# Series port resistances and the unilateral gain

**Lecturer:** Take a linear two-port at one angular frequency $\omega>0$, with time dependence $e^{j\omega t}$, root-mean-square phasors, and both port currents counted inward. We suppose that it has an impedance matrix, $\mathbf V=Z\mathbf I$, and write $Z_{mn}=R_{mn}+jX_{mn}$. A star denotes the complex conjugate of each entry, and a dagger the conjugate transpose. Mason's unilateral gain $U$ is defined by

$$U=\frac{|Z_{21}-Z_{12}|^2}{4D},\qquad D=R_{11}R_{22}-R_{12}R_{21}.\tag{1}$$

Our premises are

$$R_{11}>0,\quad R_{22}>0,\quad D>0,\quad Z_{21}\ne Z_{12}.\tag{2}$$

A power ratio in decibels is ten times its common logarithm.

**Student:** Definition (1) contains neither a source nor a load. Before we ask how resistors lower this gain, I need to see that it says anything about power.

## Problem 1. What $U>1$ means

*Call a two-port active if some pair of port currents draws net power out of it, and passive otherwise. Show that under (2) it is active if and only if $U>1$.*

**Solution.**

**Lecturer:** The average power that enters through both ports is

$$P=\operatorname{Re}(\mathbf I^\dagger Z\mathbf I)=\mathbf I^\dagger H\mathbf I,\qquad H=\tfrac12(Z+Z^\dagger).$$

The matrix $H$ is Hermitian, with diagonal entries $R_{11}$ and $R_{22}$ and with $H_{12}=\tfrac12(Z_{12}+Z_{21}^*)$. The power can be made negative when $H$ has a negative eigenvalue, and not otherwise.

**Student:** Then the test should be the determinant of $H$. That contains the transfer reactances, and your $D$ does not.

**Lecturer:** The numerator of $U$ supplies them. Expand the off-diagonal entry:

$$4|H_{12}|^2=(R_{12}+R_{21})^2+(X_{21}-X_{12})^2=4R_{12}R_{21}+|Z_{21}-Z_{12}|^2.$$

Subtracting $|H_{12}|^2$ from $R_{11}R_{22}$ gives

$$\det H=D-\tfrac14|Z_{21}-Z_{12}|^2=D\,(1-U).\tag{3}$$

Since $R_{11}>0$, at least one eigenvalue of $H$ is positive, so the other has the sign of the determinant. Since $D>0$, that eigenvalue is negative if and only if $U>1$.

## Problem 2. Why $U$ is a gain

*(a) Find the power gain of a two-port with $Z_{12}=0$ that is conjugately matched at both ports. (b) Bring any two-port that obeys (2) into this unilateral form with lossless reciprocal elements, and find its matched gain.*

**Solution.**

**Student:** Part (a) needs no feedback analysis. With $Z_{12}=0$ the input impedance is $Z_{11}$ for any load. A source of voltage $V_s$ and impedance $Z_{11}^*$ has the available power $P_{av}=|V_s|^2/4R_{11}$ and drives the current $I_1=V_s/2R_{11}$. The output is then a source of voltage $Z_{21}I_1$ and impedance $Z_{22}$, which delivers $P_L=|Z_{21}I_1|^2/4R_{22}$ to the load $Z_{22}^*$. Hence

$$\frac{P_L}{P_{av}}=\frac{|Z_{21}|^2}{4R_{11}R_{22}}.\tag{4}$$

But I doubt part (b). Series reactances change the imaginary part of $Z_{12}$ and leave $R_{12}$ where it is.

**Lecturer:** We remove $R_{12}$ first, with an ideal transformer of real ratio $t$. Put one winding across port 1 and the other in series with port 2. The new terminal quantities, marked with a tilde, obey

$$\tilde V_1=V_1,\quad \tilde V_2=V_2+tV_1,\quad I_1=\tilde I_1+t\tilde I_2,\quad I_2=\tilde I_2.$$

Substitution into $\mathbf V=Z\mathbf I$ gives

$$\tilde Z=\begin{pmatrix}Z_{11}&Z_{12}+tZ_{11}\\ Z_{21}+tZ_{11}&Z_{22}+t(Z_{12}+Z_{21})+t^2Z_{11}\end{pmatrix}.$$

Choose $t=-R_{12}/R_{11}$. The reverse entry becomes the pure reactance $jx$, with $x=X_{12}+tX_{11}$. Now connect in series a lossless reciprocal two-port whose four impedance entries all equal $-jx$. This cancels the reverse entry and changes no real part. The resulting unilateral network, marked $u$, has

$$Z^u_{12}=0,\quad Z^u_{21}=Z_{21}-Z_{12},\quad R^u_{11}=R_{11},\quad R^u_{22}=\frac{D}{R_{11}}.\tag{5}$$

The last entry follows from

$$R^u_{22}=R_{22}-\frac{R_{12}(R_{12}+R_{21})}{R_{11}}+\frac{R_{12}^2}{R_{11}}=R_{22}-\frac{R_{12}R_{21}}{R_{11}}.$$

Both port resistances are positive by (2), so your formula (4) applies. Inserting (5) into it gives $|Z_{21}-Z_{12}|^2/4D$, which is $U$.

**Student:** That is the gain of your particular circuit. Another way of cancelling the feedback might give more.

**Lecturer:** Mason's invariance theorem says that $U$ is unchanged when a two-port is embedded in a linear, lossless, reciprocal network, provided $U$ is defined before and after. If such an embedding makes the reverse entry zero and leaves positive port resistances, then (4) coincides with (1) for the embedded network. Its matched gain is therefore the same $U$.

## Problem 3. Adding the resistances

*Connect a resistance $r_1\ge0$ in series with port 1 and a resistance $r_2\ge0$ in series with port 2. Find the unilateral gain $U'$ at the new outer terminals, and the condition under which the new two-port is passive.*

**Solution.**

**Lecturer:** Each resistor carries the current of its own port, so the outer voltages are $V_1+r_1I_1$ and $V_2+r_2I_2$. The new impedance matrix is

$$Z'=\begin{pmatrix}Z_{11}+r_1&Z_{12}\\ Z_{21}&Z_{22}+r_2\end{pmatrix}.$$

The transfer entries are untouched, and so is the numerator of (1). In the denominator $D$ is replaced by

$$D'=(R_{11}+r_1)(R_{22}+r_2)-R_{12}R_{21}=D+r_1R_{22}+r_2R_{11}+r_1r_2.\tag{6}$$

The numerators cancel in the ratio, which leaves $U/U'=D'/D$, or

$$\boxed{\frac{U}{U'}=1+\frac{r_1R_{22}+r_2R_{11}+r_1r_2}{R_{11}R_{22}-R_{12}R_{21}}}\tag{7}$$

Here every $R_{mn}$ belongs to the original two-port. Under (2) the fraction is positive as soon as either resistance is, so $U'<U$. The new two-port again obeys (2), so Problems 1 and 2 apply to it.

**Student:** You have just invoked a theorem which says that embedding leaves $U$ alone, and resistors are reciprocal. Why can I not count $r_2$ as part of the load and retune?

**Lecturer:** The theorem also requires a lossless embedding, and these resistors dissipate $r_1|I_1|^2+r_2|I_2|^2$. If you count $r_2$ as part of the load, you count its heat as output power. We count the power that passes the outer terminals, and we attach all tuning and feedback elements there. The theorem then works against you: applied to $Z'$, it says that no lossless reciprocal network outside the resistors can raise $U'$ back to $U$.

**Student:** The algebra did not use the sign of $D$, though. With $R_{11}$ and $R_{22}$ positive and $D$ negative, the fraction in (7) is negative, and a resistor seems to help.

**Lecturer:** As an identity, (7) needs no more than $D\ne0$, $D'\ne0$ and $Z_{21}\ne Z_{12}$. Reading it as a loss of gain takes the premises (2). In your case $U$ is negative, and by (5) the unilateral network has a negative output resistance. It has no conjugate match to a passive load, so that $U$ is not a matched gain.

For the last part, return to (2). By Problem 1 the new two-port is passive when $U'\le1$, and by (7) this means

$$r_1R_{22}+r_2R_{11}+r_1r_2\ge(U-1)\,D.$$

## Problem 4. The resistance scale of each port

*Find the resistance that halves $U$ when it is placed alone at port 1, and the one that does so at port 2. Decide whether the two separate losses in decibels add when both resistors are present.*

**Solution.**

**Student:** The indices in (7) look crossed to me. An output resistor should be compared with an output resistance, yet $r_2$ comes multiplied by $R_{11}$.

**Lecturer:** Carry out the division by $D$. Define

$$\rho_1=\frac{D}{R_{22}}=R_{11}-\frac{R_{12}R_{21}}{R_{22}},\qquad \rho_2=\frac{D}{R_{11}}=R_{22}-\frac{R_{12}R_{21}}{R_{11}}.\tag{8}$$

Then (7) reads

$$\frac{U}{U'}=1+\frac{r_1}{\rho_1}+\frac{r_2}{\rho_2}+\frac{r_1r_2}{D}.\tag{9}$$

A resistance $\rho_1$ alone at port 1 halves the gain, and so does a resistance $\rho_2$ alone at port 2. Compare (8) with (5): $\rho_2$ is an output resistance after all, namely that of the unilateral network.

This gives a second route to the case $r_1=0$. The settings $t$ and $x$ of Problem 2 do not involve $Z_{22}$, so the same elements make the network unilateral with $r_2$ in place. Its output is a source with the same open-circuit voltage as before, and with the internal resistance raised from $\rho_2$ to $\rho_2+r_2$. The available power is inversely proportional to that resistance, so it falls by the factor $1+r_2/\rho_2$, in agreement with (9).

**Student:** Then each port contributes one such factor, and I can add the decibels.

**Lecturer:** The product of your two factors has the cross term $r_1r_2R_{11}R_{22}/D^2$, whereas (9) has $r_1r_2/D$. Their difference is

$$\frac{U}{U'}-\Big(1+\frac{r_1}{\rho_1}\Big)\Big(1+\frac{r_2}{\rho_2}\Big)=-\frac{r_1r_2R_{12}R_{21}}{D^2}.$$

With both resistors present, the separate losses add if $R_{12}R_{21}=0$. Their sum overstates the joint loss if that product is positive, and understates it if the product is negative.

To get a true product, add the resistors one after the other. Once $r_1$ is in place, the resistor $r_2$ meets a two-port with $R_{11}+r_1$ in place of $R_{11}$. Applying (8) to that two-port gives

$$\frac{U}{U'}=\Big(1+\frac{r_1}{\rho_1}\Big)\Big(1+\frac{r_2}{\rho_2'}\Big),\qquad \rho_2'=\frac{D+r_1R_{22}}{R_{11}+r_1}.\tag{10}$$

Multiplying out the two brackets returns (7).

## Problem 5. The same quantities from admittances

*Let $Y=Z^{-1}$ exist, with determinant $\Delta$ and with the real part $G$, taken entry by entry. Express $D$, $U$, $\rho_1$ and $\rho_2$ through $Y$.*

**Solution.**

**Student:** The real part of an inverse is not the inverse of the real part, so I cannot just replace $D$ by $1/\det G$.

**Lecturer:** Use $ZY=1$ and its conjugate $Y^*Z^*=1$. They give

$$ZGZ^*=\tfrac12Z(Y+Y^*)Z^*=\tfrac12(Z^*+Z).$$

The right side is the matrix of the $R_{mn}$, whose determinant is $D$. On the left, $\det Z=1/\Delta$. The inverse of a two-by-two matrix also gives $Z_{21}-Z_{12}=-(Y_{21}-Y_{12})/\Delta$. Therefore

$$D=\frac{\det G}{|\Delta|^2},\qquad U=\frac{|Y_{21}-Y_{12}|^2}{4\det G}.\tag{11}$$

Next, $Z_{11}=Y_{22}/\Delta$, so $R_{11}=\operatorname{Re}(Y_{22}^*\Delta)/|\Delta|^2$. Insert $\Delta=Y_{11}Y_{22}-Y_{12}Y_{21}$, divide by $D$, and repeat with the ports exchanged:

$$\begin{aligned}\frac1{\rho_2}&=\frac{|Y_{22}|^2G_{11}-\operatorname{Re}(Y_{22}^*Y_{12}Y_{21})}{\det G},\\ \frac1{\rho_1}&=\frac{|Y_{11}|^2G_{22}-\operatorname{Re}(Y_{11}^*Y_{12}Y_{21})}{\det G}.\end{aligned}\tag{12}$$

**Student:** A capacitor across a port, or between the ports of a three-terminal device, adds a symmetric imaginary matrix to $Y$. That changes neither $G$ nor $Y_{21}-Y_{12}$. So I may drop such capacitors from a transistor model.

**Lecturer:** You may drop them when you compute $U$. They do change $Y_{11}$, $Y_{22}$ and $Y_{12}Y_{21}$, and these enter (12). Two devices with the same $U$ can thus lose different amounts to the same resistor. A capacitor that lies inside the resistors is not an embedding of $Z'$, so the invariance theorem does not remove it from $U'$.

## Problem 6. A field-effect transistor

*Take a common-source transistor with the gate as port 1 and the drain as port 2. A capacitance $C_{gs}$ in series with a resistance $R_i$ joins gate and source. A capacitance $C_{gd}$ joins gate and drain. Between drain and source lie, in parallel, a conductance $g_{ds}$, a capacitance $C_{ds}$, and a current source that carries $g_m$ times the voltage across $C_{gs}$ from drain to source. All elements are positive and independent of frequency, and the source lead has no resistance. Find $U$, $\rho_1$, $\rho_2$ and $D$, and check the premises (2).*

**Solution.**

**Lecturer:** Abbreviate

$$\tau=R_iC_{gs},\quad q=1+j\omega\tau,\quad C_g=C_{gs}+C_{gd},\quad C_o=C_{ds}+C_{gd},\quad K=\tau C_{gs}g_{ds}.$$

The voltage across $C_{gs}$ is $V_1/q$. Summing the branch currents at the gate and at the drain gives

$$Y=\begin{pmatrix}j\omega C_{gs}/q+j\omega C_{gd}&-j\omega C_{gd}\\ g_m/q-j\omega C_{gd}&g_{ds}+j\omega C_o\end{pmatrix}.$$

**Student:** Then $G_{11}=\omega^2\tau C_{gs}/|q|^2$, $G_{12}=0$ and $G_{22}=g_{ds}$, so $\det G=\omega^2K/|q|^2$. The difference of the transfer admittances is $g_m/q$, and (11) gives

$$U=\frac{g_m^2}{4\omega^2K}=\frac{g_m^2}{4\omega^2C_{gs}^2R_i\,g_{ds}}.\tag{13}$$

At the drain side this contains $g_{ds}$ and no capacitance. I still expect a drain resistor to cost the factor $1+r_2g_{ds}$.

**Lecturer:** Test that with (12). We need the product

$$Y_{12}Y_{21}=-\omega^2C_{gd}^2-\frac{g_mC_{gd}\,(\omega^2\tau+j\omega)}{|q|^2},$$

from which

$$-\operatorname{Re}(Y_{22}^*Y_{12}Y_{21})=\frac{\omega^2}{|q|^2}\Big[g_{ds}C_{gd}^2|q|^2+g_mC_{gd}(C_o+g_{ds}\tau)\Big].$$

Add $|Y_{22}|^2G_{11}$, with $|Y_{22}|^2=g_{ds}^2+\omega^2C_o^2$, and divide by $\det G$:

$$\frac1{\rho_2}=g_{ds}+\frac{\omega^2C_o^2}{g_{ds}}+\frac{g_{ds}C_{gd}^2|q|^2+g_mC_{gd}(C_o+g_{ds}\tau)}{K}.\tag{14}$$

Your estimate keeps the first term. The second arises because a series resistor must be compared with a series resistance: $g_{ds}$ and $C_o$ in parallel have an impedance with the real part $g_{ds}/(g_{ds}^2+\omega^2C_o^2)$, whose reciprocal is the sum of the first two terms. The third term comes from $Y_{12}Y_{21}$, that is, from the feedback through $C_{gd}$. Both extra terms are positive, so your estimate understates the loss. It becomes correct in the limit where $C_{gd}$ and $C_{ds}$ vanish.

For the gate we need

$$|Y_{11}|^2=\frac{\omega^2}{|q|^2}\big(C_g^2+\omega^2\tau^2C_{gd}^2\big),$$

$$-\operatorname{Re}(Y_{11}^*Y_{12}Y_{21})=\frac{\omega^2}{|q|^2}\big(g_mC_{gd}C_g+\omega^2\tau C_{gs}C_{gd}^2\big).$$

With these, (12) gives

$$\frac1{\rho_1}=\frac{g_{ds}(C_g^2+\omega^2\tau^2C_{gd}^2)+g_mC_{gd}C_g+\omega^2\tau C_{gs}C_{gd}^2}{K}.\tag{15}$$

**Student:** You have not shown that this circuit has an impedance matrix, and the whole argument rests on one.

**Lecturer:** Multiplying out the determinant of $Y$ gives $\Delta=j\omega(A+jB)/q$, with

$$A=g_{ds}C_g+g_mC_{gd}-\omega^2\tau C_{gd}C_{ds},\qquad B=\omega\,(C_{gs}C_o+C_{gd}C_{ds}+g_{ds}\tau C_{gd}).$$

Since $B>0$, the determinant is not zero and $Z$ exists. From (11),

$$D=\frac{K}{A^2+B^2}.\tag{16}$$

This is positive, and so are (14) and (15). Hence $R_{11}=D/\rho_2$ and $R_{22}=D/\rho_1$ are positive. Finally $g_m\ne0$ makes the transfer entries unequal. The model obeys (2) at every $\omega>0$.

## Problem 7. The drain contact of a GaN HEMT at 40 GHz

*Represent a GaN high-electron-mobility transistor (HEMT) of gate width $W$ = 100 µm by the circuit of Problem 6, at $\omega/2\pi$ = 40 GHz. The element values below are assumed, so all results are those of this model.*

| Element | Assumed value |
|---|---|
| $g_m$ | 40 mS |
| $g_{ds}$ | 3 mS |
| $R_i$ | 4 Ω |
| $C_{gs}$ | 100 fF |
| $C_{gd}$ | 15 fF |
| $C_{ds}$ | 25 fF |

*Treat the ohmic drain contact as a pure resistance $r_2=r_c/W$ outside all these elements, with an assumed resistance–width product $r_c$ = 0.5 Ω mm. (a) Find the gain without and with the contact. (b) Add an assumed series gate resistance $r_1$ = 2 Ω. (c) With this gate resistance in place, find the largest $r_c$ for which the contact costs no more than $L$ = 1 dB.*

**Solution.**

**Student:** Equation (13) gives $U$ = 52.8, or 17.22 dB. The contact has $r_2$ = 5 Ω, against $1/g_{ds}$ = 333 Ω. My factor $1+r_2g_{ds}$ would cost 0.065 dB. You showed that this is too low, but with two resistances so far apart, can the correction matter?

**Lecturer:** Evaluate the three terms of (14).

| Term of $1/\rho_2$ | Value (mS) |
|---|---|
| Output conductance | 3.00 |
| Output capacitance | 33.7 |
| Feedback through $C_{gd}$ | 212 |
| Sum | 248 |

The term you kept is the smallest, and the feedback term exceeds the other two together. The resistance that halves the gain is $\rho_2$ = 4.03 Ω, which is less than the contact resistance.

To use (7) directly, take $D$ = 57.3 Ω² from (16) and $\rho_1$ = 1.10 Ω from (15). Then (8) gives $R_{11}$ = 14.2 Ω and $R_{22}$ = 52.2 Ω. With $r_1=0$, the ratio $U/U'$ is $1+r_2R_{11}/D$ = 2.24. The contact alone costs 3.51 dB and leaves $U'$ = 23.5, or 13.72 dB.

**Student:** For part (b), the gate resistor alone gives the factor $1+r_1/\rho_1$ = 2.82, or 4.50 dB. The two separate losses sum to 8.01 dB. But $R_{12}R_{21}=R_{11}R_{22}-D$ = 685 Ω² is positive, so by Problem 4 the joint loss must be smaller than that sum.

**Lecturer:** The three resistive terms of (9) are $r_1/\rho_1$ = 1.82, $r_2/\rho_2$ = 1.24 and $r_1r_2/D$ = 0.175. They give $U/U'$ = 4.24, a joint loss of 6.27 dB. The four cases are these.

| Series resistances | $U/U'$ | $U'$ | $U'$ (dB) |
|---|---|---|---|
| None | 1 | 52.8 | 17.22 |
| Drain contact | 2.24 | 23.5 | 13.72 |
| Gate | 2.82 | 18.7 | 12.72 |
| Both | 4.24 | 12.5 | 10.95 |

In all four $U'>1$, so by Problem 1 the model remains active at this frequency.

**Student:** Going from the third row to the fourth, the same contact costs 1.77 dB, less than it cost alone. It looks as if the gate resistor had improved the contact.

**Lecturer:** A loss in decibels measures a relative change of the denominator (6). Alone, the contact adds $r_2R_{11}$ = 71.2 Ω² to a denominator of 57.3 Ω². With the gate resistor in place it adds more, $r_2(R_{11}+r_1)$ = 81.2 Ω², but it adds this to $D+r_1R_{22}$ = 162 Ω². The relative change is smaller, while the gain with both resistors is the lowest in the table.

**Student:** Then for part (c) I must measure the contact against $\rho_2'$ of (10), which is 9.96 Ω. The condition $10\log_{10}(1+r_2/\rho_2')\le L$ becomes

$$r_c\le W\,\big(10^{L/10}-1\big)\,\frac{D+r_1R_{22}}{R_{11}+r_1}.$$

**Lecturer:** That allows a drain resistance of at most 2.58 Ω, or $r_c\le$ 0.258 Ω mm. The assumed contact of 0.5 Ω mm exceeds this limit. Lowering it to the limit raises the unilateral gain of the model HEMT at 40 GHz, with the gate resistance included, from 10.95 dB to 11.72 dB.

The loss due to the contact climbs far above your first estimate as $r_c$ grows, and it is smaller with the gate resistor in place than without. The curves show, in decibels, the factor $1+r_2/\rho_2$ of the contact alone, the factor $1+r_2/\rho_2'$ with $r_1$ = 2 Ω, and the estimate $1+r_2g_{ds}$, all for $W$ = 100 µm at 40 GHz. The curve with the gate resistor crosses the allowed loss $L$ = 1 dB at $r_c$ = 0.258 Ω mm.

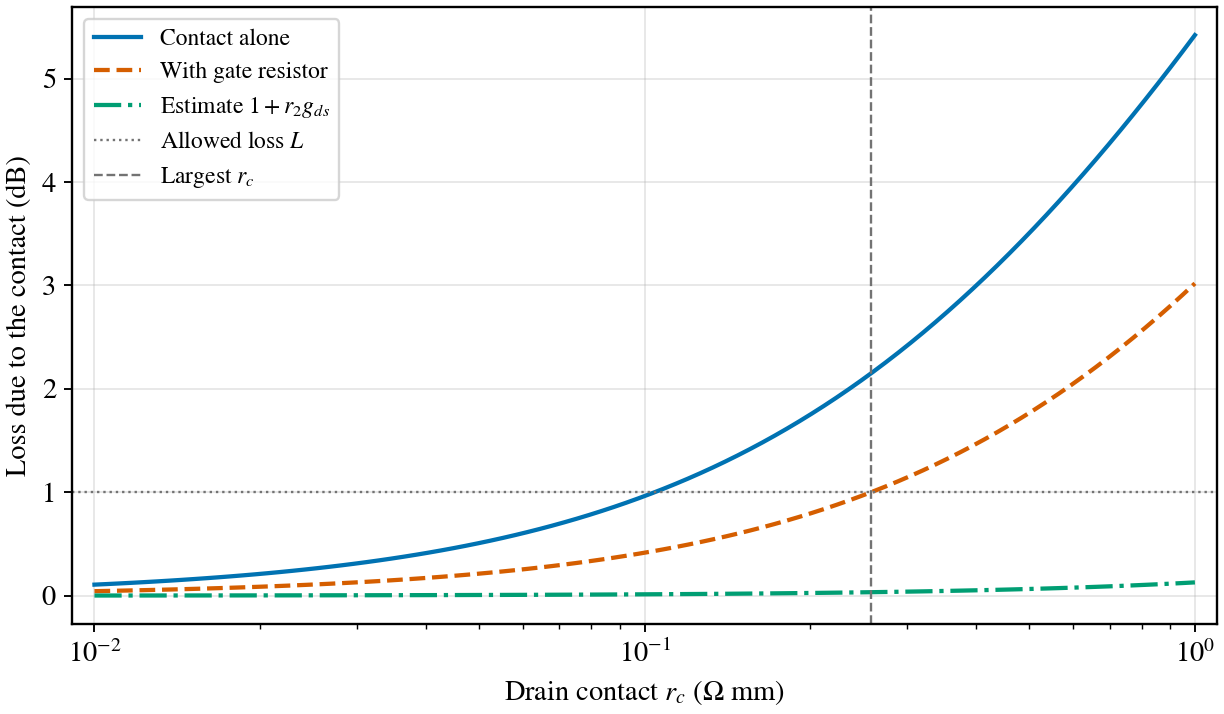

